# Etch rate of slightly miscut Si(111): what does the minimum look like?

## Question

I am modelling a Si(111) wafer in 30 wt% KOH at 70 °C. Its surface normal is tilted by 1° from $[111]$ toward $[11\bar2]$. In my model the (111) terraces sink at a rate $R_{111}$, and the steps between them recede sideways at a constant speed.

I have no measured rates, so I assume three normal etch rates for the model:

- exact (111): 0.1 nm/s
- tilted 10° toward $[11\bar2]$: 3 nm/s
- tilted 10° the opposite way, toward $[\bar1\bar12]$: 2 nm/s

What rate follows for my 1° miscut, and what is the slope of the rate against angle at (111)?

## Answer

The model gives 0.392 nm/s at 1°. At (111) the rate has no single slope: it has a cusp, and the slope jumps there by the sum of the two step speeds.

**Conventions and premises.** Let $z$ point along $[111]$ and $x$ along $[11\bar2]$. The miscut $t$ is in radians in all formulas and is positive when the normal tilts toward $+x$. $R(t)$ is the recession speed along the surface normal. The steps are straight, perpendicular to $x$, and all of one sign on a given surface. They recede at speed $v_+>0$ on surfaces with $t>0$ and $v_->0$ on surfaces with $t<0$. Neither these speeds nor $R_{111}$ depends on terrace width, for tilts up to 10° either way. Bath composition and temperature enter through these three rates.

### A wrong attempt, ending in a wrong answer

> **Wrong from here to the end of this box.**
>
> 1. The rate has a minimum at $t=0$.
> 2. Therefore $R'(0)=0$.
> 3. Near the minimum the rate is then a parabola,
> $$R(t)=R_{111}+\tfrac12\kappa t^2 .$$
> 4. The assumed rate at $t_c=$ 10° toward $[11\bar2]$ fixes the curvature:
> $$\kappa=\frac{2\,[R(t_c)-R_{111}]}{t_c^2}.$$
> 5. At 1° this gives $R=$ 0.129 nm/s, and the slope at (111) is zero from both sides.

### The symptom

Count the steps. If their height is $h$, a surface of miscut $t$ carries $|\tan t|/h$ steps per unit length along the terraces. Going from 10° to 1° reduces this density by a factor of 10.1.

Now look at the sinking rate along $z$, which is $R/\cos t$. Subtract the terraces' share $R_{111}$, and what remains is the work of the steps. In the parabola this remainder falls by a factor of 102 between the same two angles.

The work per step has therefore dropped by a factor of 10.1. Each passing step removes the same height $h$, so the steps on the 1° surface would have to be slower by that factor. In the limit $t\to0$ they would stand still. This contradicts the premise that step speed does not depend on terrace width.

### The faulty line

It is line 2. A minimum forces $R'(0)=0$ if the derivative exists there, and line 2 takes that existence for granted. The number of steps depends on $|\tan t|$, since tilting either way from (111) creates steps. That absolute value has a corner at $t=0$.

### The mended derivation

**Sinking along $[111]$.** The terrace width, measured along the terrace, is
$$L=\frac{h}{|\tan t|}.$$
Steps pass a fixed $x$ at the mean frequency $v_\pm/L$, and each passage lowers the surface there by $h$. Adding the terrace etching gives the mean sinking rate
$$-\frac{\partial z}{\partial \tau}=R_{111}+\frac{v_\pm h}{L}=R_{111}+v_\pm|\tan t| ,$$
where $\tau$ is time. The step height has cancelled.

**Recession along the normal.** Two parallel planes separated by $D$ along $z$ are $D\cos t$ apart along their normal. Multiplying by $\cos t$ gives the step-flow law
$$\boxed{R(t)=v_\pm|\sin t|+R_{111}\cos t}$$
with $v_+$ for $t>0$ and $v_-$ for $t<0$.

**Slopes at (111).** Differentiating each branch and letting $t$ go to zero gives
$$R'(0^+)=v_+,\qquad R'(0^-)=-v_- .$$
The rate falls toward (111) from both sides, so $t=0$ is a local minimum. The slope jump is
$$R'(0^+)-R'(0^-)=v_++v_- .$$
Both speeds are positive, so the jump cannot vanish.

**Step speeds from the assumed rates.** Solving the law for the speed at $|t|=t_c$ gives
$$v_\pm=\frac{R(\pm t_c)-R_{111}\cos t_c}{\sin t_c}.$$
The results are $v_+=$ 16.7 nm/s and $v_-=$ 11.0 nm/s. The slope jump is 27.7 nm/s per radian, or 0.483 nm/s per degree.

### The size of the error

For tilts toward $[11\bar2]$ the two formulas compare as follows:

| Miscut | Parabola (wrong), nm/s | Step-flow law, nm/s |
|---|---|---|
| 1° | 0.129 | 0.392 |
| 2° | 0.216 | 0.683 |
| 5° | 0.825 | 1.56 |
| 10° | 3 | 3 |

The last row agrees because both curves were fitted to that rate. At your 1° miscut the parabola is too low by 0.263 nm/s, which is 67.1% of the model's rate.

The etch rate $R$ is plotted here against the size of the miscut $|t|$ for both tilt directions, with $R_{111}=$ 0.1 nm/s and the assumed rates at 10° held fixed. Both step-flow curves leave exact (111) with a finite slope, steeper toward $[11\bar2]$, whereas the wrong parabola starts flat and meets the step-flow curve for its direction again only at 10°.

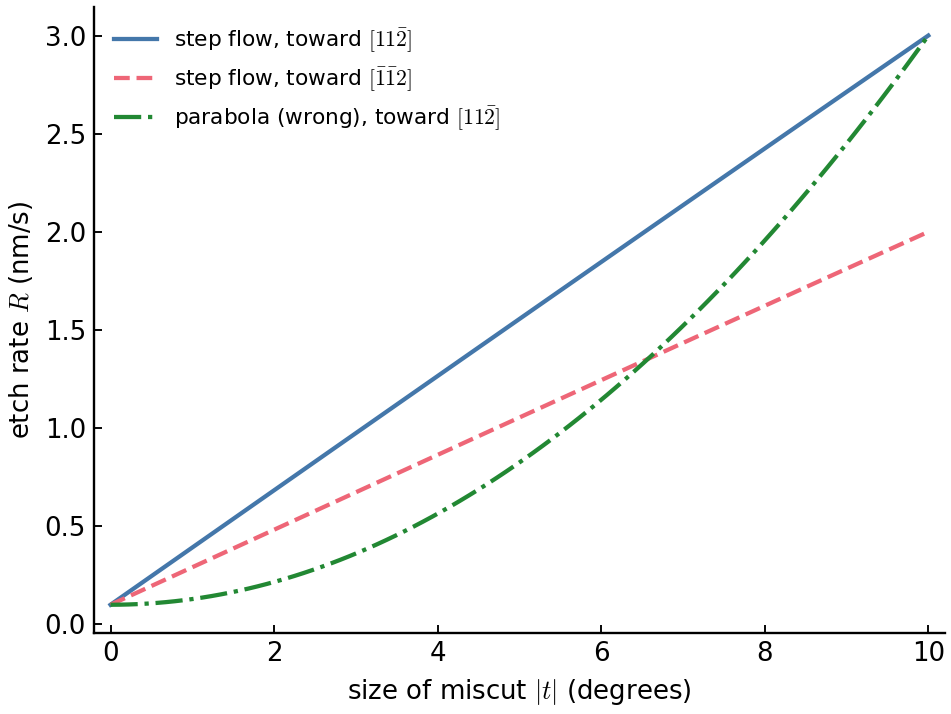

The slip also distorts the alignment tolerance. Suppose you ask which miscut toward $[11\bar2]$ doubles the rate of exact (111). Setting $R(t)=2R_{111}$ in the step-flow law and taking the smaller root gives
$$t_2=\arctan\frac{v_+}{R_{111}}-\arccos\frac{2R_{111}}{\sqrt{v_+^2+R_{111}^2}},$$
which is 0.343°. The parabola gives $\sqrt{2R_{111}/\kappa}$, or 1.86°. It would therefore allow a misalignment 5.42 times too large.

These numbers belong to the model with its assumed rates. The cusp itself follows from the premises for any positive $v_+$ and $v_-$: halving a small miscut halves the number of steps, and with it, to first order in $t$, the excess of the rate over $R_{111}$. A parabola would quarter that excess.